Inner–outer level coupling in a double-minimum state

1. Premises

A diatomic potential curve with two minima carries two sets of vibrational levels, one for each well. We derive the height of the barrier between the wells and the matrix element W that couples an inner level to an outer one. At each paragraph marked "Predict", work out your own answer before reading on.

(a) The molecule does not rotate. The nuclei have reduced mass μ and separation R. The radial wave function is multiplied by R, so the kinetic operator is −(ħ²/2μ) d²/dR². A prime means d/dR.

(b) Two real, orthonormal electronic states φ₁ and φ₂ of the same symmetry span the electronic space. They are diabatic: their derivatives with respect to R are taken as zero.

(c) The electronic Hamiltonian has diagonal elements H₁₁(R) and H₂₂(R) and a constant off-diagonal element H₁₂. We choose the sign of φ₂ so that H₁₂ is positive, and write V = |H₁₂|.

(d) H₁₁ has one minimum, the inner well, and H₂₂ has one minimum at larger R, the outer well. The curves cross once, between the minima, at distance Rc and energy Ec. There H₁₁ rises with slope F₁ > 0 and H₂₂ falls with slope −F₂ < 0. The slopes differ by ΔF = F₁ + F₂.

For a total wave function Ψ = χ₁(R)φ₁ + χ₂(R)φ₂ of energy E, projection on φ₁ and φ₂ gives

−(ħ²/2μ)χ₁″ + H₁₁χ₁ + Vχ₂ = Eχ₁,
−(ħ²/2μ)χ₂″ + H₂₂χ₂ + Vχ₁ = Eχ₂.   (1)

We solve these equations in two limits, first for large V and then for small V.

2. The top of the barrier

At fixed R, rotate the electronic states through an angle θ:

ψ₋ = cos θ φ₁ − sin θ φ₂,   ψ₊ = sin θ φ₁ + cos θ φ₂.

With D = H₂₂ − H₁₁, the matrix element between ψ₋ and ψ₊ is V cos 2θ − ½D sin 2θ. It vanishes when

sin 2θ = 2·V/G,   cos 2θ = D/G,   G = √(D² + 4·V²).   (2)

The diagonal elements, ½(H₁₁ + H₂₂) ± (½D cos 2θ + V sin 2θ), then become the adiabatic curves

U± = ½(H₁₁ + H₂₂) ± ½G.

Where D is large and positive, θ is near 0 and ψ₋ is near φ₁. Where D is large and negative, θ is near π/2 and ψ₋ is near −φ₂. The lower curve U₋ therefore passes from the inner well to the outer one. We take V small enough that U₋ keeps both minima.

Predict. At the crossing D = 0, so U₋ = Ec − V. Is this the highest point of the barrier?

Look at the slope. Since G′ = DD′/G vanishes at the crossing, the slope of U₋ there is ½(F₁ − F₂). For unequal slopes the maximum lies elsewhere. To find it, take the diabatic curves as straight lines across the barrier region,

H₁₁ = Ec + F₁(R − Rc),   H₂₂ = Ec − F₂(R − Rc),

and define a reduced distance u and an asymmetry s:

u = ΔF(R − Rc)/(2·V),   s = (F₁ − F₂)/ΔF.

Both F₁ and F₂ are positive, so |s| < 1. Now D = −2·Vu and

U₋ = Ec + V[su − √(1 + u²)].   (3)

The derivative vanishes when u/√(1 + u²) = s, that is, at u = s/√(1 − s²). At this point √(1 + u²) = 1/√(1 − s²), and the bracket in (3) equals (s² − 1)/√(1 − s²). The top of U₋ is thus at

Utop = Ec − V√(1 − s²) = Ec − 2·V√(F₁F₂)/ΔF.   (4)

It lies |H₁₂| below the crossing when F₁ = F₂. For unequal slopes it lies closer to Ec, and it is displaced toward the side of the gentler slope.

3. The correction from nuclear motion

Predict. The states ψ± change with R, so the kinetic operator acts on them too. Does this raise or lower the barrier, and does the effect grow or shrink as V decreases?

Differentiate cot 2θ = D/(2·V) and use sin 2θ = 2·V/G:

θ′ = −VD′/G².   (5)

For straight lines this is θ′ = [ΔF/(4·V)]/(1 + u²), a peak whose height grows as V decreases. By premise (b), the electronic states obey ψ₋′ = −θ′ψ₊ and ψ₊′ = θ′ψ₋. Writing Ψ = f(R)ψ₋ + g(R)ψ₊, we get

Ψ′ = (f′ + θ′g)ψ₋ + (g′ − θ′f)ψ₊,

Ψ″ = (f″ − θ′²f + 2θ′g′ + θ″g)ψ₋ + (g″ − θ′²g − 2θ′f′ − θ″f)ψ₊.

Equations (1) therefore take the equivalent form

−(ħ²/2μ)f″ + (U₋ + A)f − (ħ²/2μ)(2θ′g′ + θ″g) = Ef,
−(ħ²/2μ)g″ + (U₊ + A)g + (ħ²/2μ)(2θ′f′ + θ″f) = Eg,   (6)

where A = ħ²θ′²/(2μ) is the diagonal correction. It is proportional to a square, so it raises the curve. At the crossing G = 2·V and D′ = −ΔF, and its value is

Ac = ħ²ΔF²/(32μV²).   (7)

For straight lines, A = Ac/(1 + u²)². To first order in A, the maximum of U₋ + A rises by the value of A at the old maximum, because U₋ is stationary there and a small displacement contributes at second order. With 1 + u² = 1/(1 − s²),

rise of the top = Ac(1 − s²)².   (8)

For F₁ = F₂ the barrier top is thus at Ec − |H₁₂| + ħ²ΔF²/(32μH₁₂²).

Predict. To keep f and discard g, the terms that link them in (6) must be small. Small compared with what?

They must be small compared with the gap G between the two curves. If the local nuclear momentum has magnitude |p|, the size of f′ is |p|/ħ times that of f, and the first linking term has size ħθ′|p|/μ. At the crossing, where we call the magnitude of the momentum pc, its ratio to the gap 2·V is

ħpcΔF/(8μV²) = 1/(8δ),   with δ = μV²/(ħpcΔF).   (9)

For straight lines the second linking term has size ħ²|θ″|/(2μ) = 4Ac|u|/(1 + u²)². This is at most 2Ac, because |u|/(1 + u²) ≤ ½, so its ratio to the gap is at most Ac/V. These two ratios define our next premise.

(e) Adiabatic limit: 1/(8δ) ≪ 1 and Ac/V ≪ 1, and g is dropped.

What remains is motion on one curve:

−(ħ²/2μ)f″ + Uf = Ef,   U = U₋ + A.   (10)

4. The quantisation condition

Take E below the top of U, above both minima and below the dissociation limit. There are four turning points, r₁ < r₂ < r₃ < r₄. The inner well runs from r₁ to r₂, the barrier from r₂ to r₃, and the outer well from r₃ to r₄. With p = √(2μ(E − U)), define

b₁ = (1/ħ) ∫ p dR from r₁ to r₂,
K = (1/ħ) ∫ |p| dR from r₂ to r₃,
b₂ = (1/ħ) ∫ p dR from r₃ to r₄.   (11)

(f) Semiclassical motion: away from the turning points ħ|p′| ≪ |p|², so the WKB approximation applies. Around each turning point U is linear over a range that reaches the WKB regions. The barrier is thick, exp(−K) ≪ 1, and f decays to the left of r₁ and to the right of r₄.

Near a linear turning point the solutions are the Airy functions Ai and Bi. Let η be the integral of p/ħ from the turning point into the allowed side, and k the integral of |p|/ħ into the forbidden side, both counted positive. The asymptotic forms of Ai and Bi give the connection formulas

cos(η − π/4)/√p ↔ ½ exp(−k)/√|p|,
sin(η − π/4)/√p ↔ −exp(k)/√|p|.   (12)

Decay to the left of r₁ selects the first form, with its phase counted from r₁. Now let η be counted from r₂, so that the phase counted from r₁ is b₁ − η. In the inner well,

√p f = cos(b₁ − η − π/4) = sin b₁ cos(η − π/4) − cos b₁ sin(η − π/4).

The second form follows by writing the argument as (b₁ − π/2) − (η − π/4).

Predict. Continue this function into the barrier. For which b₁ does the growing exponential disappear?

Applying (12) term by term, with k counted from r₂, gives

√|p| f = ½ sin b₁ exp(−k) + cos b₁ exp(k).   (13)

The growing term disappears when cos b₁ = 0, that is, when b₁ = (v₁ + ½)π with v₁ = 0, 1, 2, … This is the Bohr–Sommerfeld rule for an isolated inner well, and we call its level E₁. In the same way b₂ = (v₂ + ½)π defines an outer level E₂.

With a barrier of finite thickness the growing term is allowed. Repeat the construction from r₄ inward, with amplitude C in the outer well. The barrier integral counted from r₃ is K − k, so

√|p| f = C[½ sin b₂ exp(k − K) + cos b₂ exp(K − k)].

This and (13) describe the same function. Equating the coefficients of exp(k) and of exp(−k) gives

cos b₁ = ½C sin b₂ exp(−K),   ½ sin b₁ = C cos b₂ exp(K).   (14)

Eliminating C leaves cot b₁ cot b₂ = ¼ exp(−2·K). Since tan(b + π/2) = −cot b, the quantisation condition is

tan(b₁ + π/2) tan(b₂ + π/2) = ¼ exp(−2·K).   (15)

As K grows without bound, the right side tends to zero and one of the two factors must vanish. We recover the levels of the two separate wells.

5. The coupling in the adiabatic limit

Predict. Suppose E₁ and E₂ nearly coincide, so that both factors in (15) are small. What familiar equation appears when you expand them?

We need the rate at which each phase changes with energy. The integrand in (11) vanishes at the turning points, so their motion contributes nothing, and ∂p/∂E = μ/p. The classical period in well i is 2π/ωᵢ = 2μ ∫ dR/p. Hence

dbᵢ/dE = (μ/ħ) ∫ dR/p = π/(ħωᵢ).   (16)

Here ωᵢ is the classical angular frequency at the energy E, and ħωᵢ is the local level spacing. For |E − Eᵢ| ≪ ħωᵢ/π we have bᵢ + π/2 = (vᵢ + 1)π + π(E − Eᵢ)/(ħωᵢ) to first order, so

tan(bᵢ + π/2) ≈ π(E − Eᵢ)/(ħωᵢ).

Treating K, ω₁ and ω₂ as constant over this narrow range turns (15) into

(E − E₁)(E − E₂) = W²,   (17)

W = [ħ√(ω₁ω₂)/(2π)] exp(−K).   (18)

Equation (17) is the secular equation of a two-by-two matrix with diagonal elements E₁ and E₂ and off-diagonal element W. The sign of that element depends on the phases chosen for the two states, and we quote its magnitude.

The wave function agrees with this matrix too. Replacing cos² by its mean ½ and using (16), a wave cos(η − π/4)/√p has squared norm π/(2μωᵢ) in well i. The ratio of outer to inner probability is then C²ω₁/ω₂. The first equation of (14), with |sin b₂| ≈ 1, gives |C| = 2π|E − E₁| exp(K)/(ħω₁). The ratio is therefore (E − E₁)²/W², which is the squared ratio of the components of the matrix's eigenvector.

We have already diagonalised a matrix of this form in section 2. With the detuning ε = E₁ − E₂, the energies and the probability P in the less occupied well are

E = ½(E₁ + E₂) ± ½√(ε² + 4·W²),
P = ½[1 − |ε|/√(ε² + 4·W²)].   (19)

At ε = 0 the splitting is 2·W and each state is shared equally between the wells. A state prepared in the inner well is then an equal superposition of the two eigenstates. Their relative phase advances as 2·Wt/ħ, so the outer probability is sin²(Wt/ħ), and transfer is complete at t = πħ/(2·W).

6. The coupling in the diabatic limit

As V tends to zero, Ac grows without bound and δ tends to zero, so premise (e) is lost. We return to (1) and replace (e) by another premise.

(g) Diabatic limit: V is treated to first order. One level of H₁₁ and one of H₂₂ lie below Ec, and their detuning is small compared with the level spacing in either well.

At V = 0 the equations separate. Let |v₁⟩ and |v₂⟩ be the normalised vibrational states of H₁₁ and H₂₂, now with E₁ and E₂ as their energies.

Predict. These two vibrational states belong to different potentials and need not be orthogonal. Does the secular equation need an overlap matrix?

It does not. The complete states are |v₁⟩φ₁ and |v₂⟩φ₂, and they are orthogonal because φ₁ and φ₂ are. By premise (b), the kinetic operator does not connect them. The electronic Hamiltonian connects them through the constant H₁₂, which comes out of the integral over R. Degenerate perturbation theory gives (17) and (19) again, with

W = |H₁₂⟨v₁|v₂⟩|.   (20)

Predict. Between the wells one vibrational function decays outward and the other decays inward. Where is their product largest?

To answer, set E₁ = E₂ = E and apply the semiclassical premise (f) to each diabatic curve, with momenta p₁ and p₂. The squared norm found in section 5 gives the normalising factor √(2μωᵢ/π), and by (12) each tail carries a further factor ½. Thus

|⟨v₁|v₂⟩| = [μ√(ω₁ω₂)/(2π)] ∫ exp(−Φ) dR/√(|p₁||p₂|).

Here Φ(R) is the integral of |p₁|/ħ from the right turning point of the inner well up to R, plus the integral of |p₂|/ħ from R to the left turning point of the outer well. Its derivative is Φ′ = (|p₁| − |p₂|)/ħ. This vanishes where H₁₁ = H₂₂, so the exponential peaks at the crossing.

There both momenta have magnitude pc = √(2μ(Ec − E)), and their magnitudes have slopes μF₁/pc and −μF₂/pc. Hence Φ″ = μΔF/(ħpc). Assume that the width 1/√Φ″ of the peak is small compared with the distance from Rc to either turning point. Laplace's method then gives the integral as √(2π/Φ″) exp(−Kd)/pc, where Kd = Φ(Rc) is the barrier integral under the two uncoupled curves. Multiplying by V and using the definition of δ in (9),

W = [ħ√(ω₁ω₂)/(2π)] √(2πδ) exp(−Kd).   (21)

The two limits share the same frequency factor. In the diabatic limit W is proportional to V, through √(2πδ). In the adiabatic limit that factor is absent, and V acts through the shape of U, which fixes K and the frequencies.

7. Numerical illustration: a model of the H H̄ ¹Σg⁺ state of H₂

We represent this state, with its ion-pair outer well, by a model in which every potential parameter is assumed. The results are those of the model. The reduced mass is half the proton mass. Energies are given in hartree or, divided by hc, in cm⁻¹.

The inner curve is a Morse potential, whose minimum is the zero of energy:

H₁₁ = B[1 − exp(−a(R − Ra))]²,

with assumed values B = 0.15 hartree, a = 0.4 bohr⁻¹ and Ra = 2 bohr. The outer curve is the Coulomb attraction of an ion pair plus a repulsive wall proportional to R⁻³:

H₂₂ = T + [e²/(4πε₀Rb)](2/3 − y + y³/3),   y = Rb/R.

It has its minimum, of energy T, at the assumed distance Rb = 11 bohr. The assumed coupling is V = 0.02 hartree, or 4389 cm⁻¹.

Starting from an assumed T = 0.08 hartree, we adjust T until the inner level v₁ = 14 and the outer level v₂ = 10 of the curve U coincide. Solving the two Bohr–Sommerfeld conditions together gives T = 0.07985 hartree and E₁ = E₂ = 0.08508 hartree. The outer minimum of U is at 10.8 bohr.

The diabatic curves cross at Rc = 7.07 bohr and Ec = 0.1131 hartree. The slopes are F₁ = 0.0137 and F₂ = 0.0284 hartree/bohr, so s = −0.349.

Predict. Is the top of U₋ at smaller or larger R than the crossing, and is it more or less than V below Ec?

The inner slope is the gentler one, so the top lies at smaller R, and by (4) it is less than V below Ec. Equation (4) puts it 4110 cm⁻¹ below. Maximising U₋ with the full curves puts it 4050 cm⁻¹ below, at R = 6.68 bohr.

Compared with U₋ from the full curves, the straight-line form (3) gives nearly the same barrier height but departs from it on the flanks, as the plot shows for V = 0.02 hartree. Both curves pass through Ec − V at the crossing, Rc = 7.07 bohr, and both peak above that energy at smaller R. At the energy of the resonant pair, 6160 cm⁻¹ below Ec, the straight lines put both edges of the barrier too far inward.

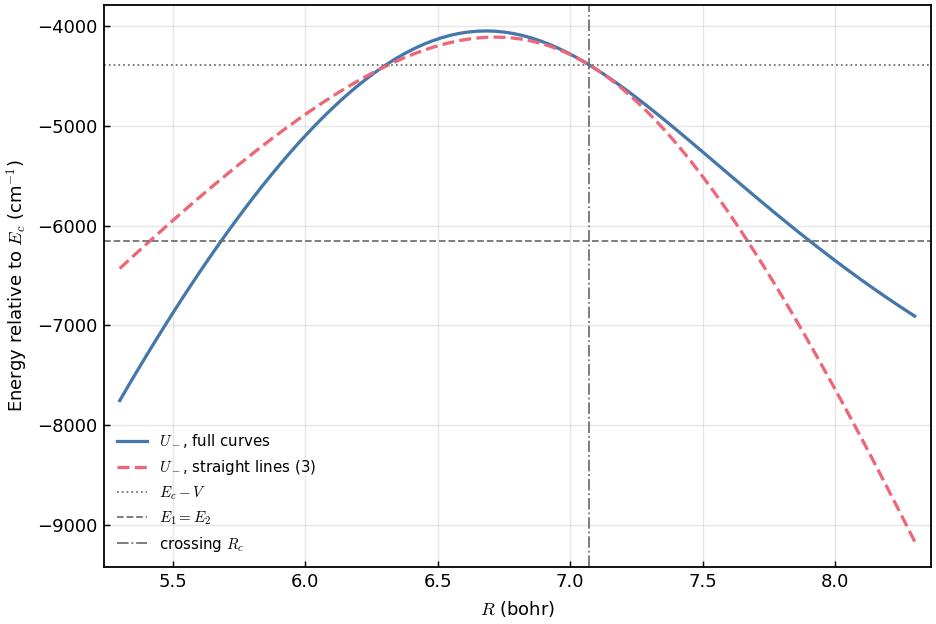

The diagonal correction at the crossing is Ac = 33.1 cm⁻¹ by (7). The rise of the top is 25.6 cm⁻¹ by the straight-line formula (8), and 36.8 cm⁻¹ with the full curves. The second value is larger because (5) contains the local slope difference |D′|, which at the top is 1.28 times ΔF. From here on we use the full curves.

Predict. Which formula for W applies, (18) or (20)?

At the energy of the pair, the momentum on U at the crossing gives δ = 2.25. The two ratios of premise (e) are 1/(8δ) = 0.056 and Ac/V = 0.0075. Both are below a tenth, so we use the adiabatic formula (18).

The pair lies 2140 cm⁻¹ below the top of U. Its turning points are 0.597, 5.68, 7.91 and 17.7 bohr. The integrals (11) and (16) give

K = 7.05,   ħω₁ = 962 cm⁻¹,   ħω₂ = 197 cm⁻¹.

The frequency factor ħ√(ω₁ω₂)/(2π) is 69.3 cm⁻¹ and exp(−K) = 8.66 × 10⁻⁴, so

W = 0.0600 cm⁻¹,   2·W = 0.120 cm⁻¹.

The splitting is less than a hundredth of either level spacing, as the expansion leading to (17) requires.

We can check this without the connection formulas. Diagonalise (10) on a grid of spacing 0.17 bohr, and add a small constant to U on the inner side of the barrier top to bring the two grid levels into resonance. Their splitting is then 0.122 cm⁻¹, within a tenth of the semiclassical 2·W.

Predict. How much of the mixing survives if the two levels are detuned by 1 cm⁻¹?

This detuning is larger than 2·W, and (19) gives P = 0.0036, so each state is held mainly in one well. At resonance P = ½, and a vibration started in the inner well passes completely into the ion-pair well in πħ/(2·W) = 139 ps.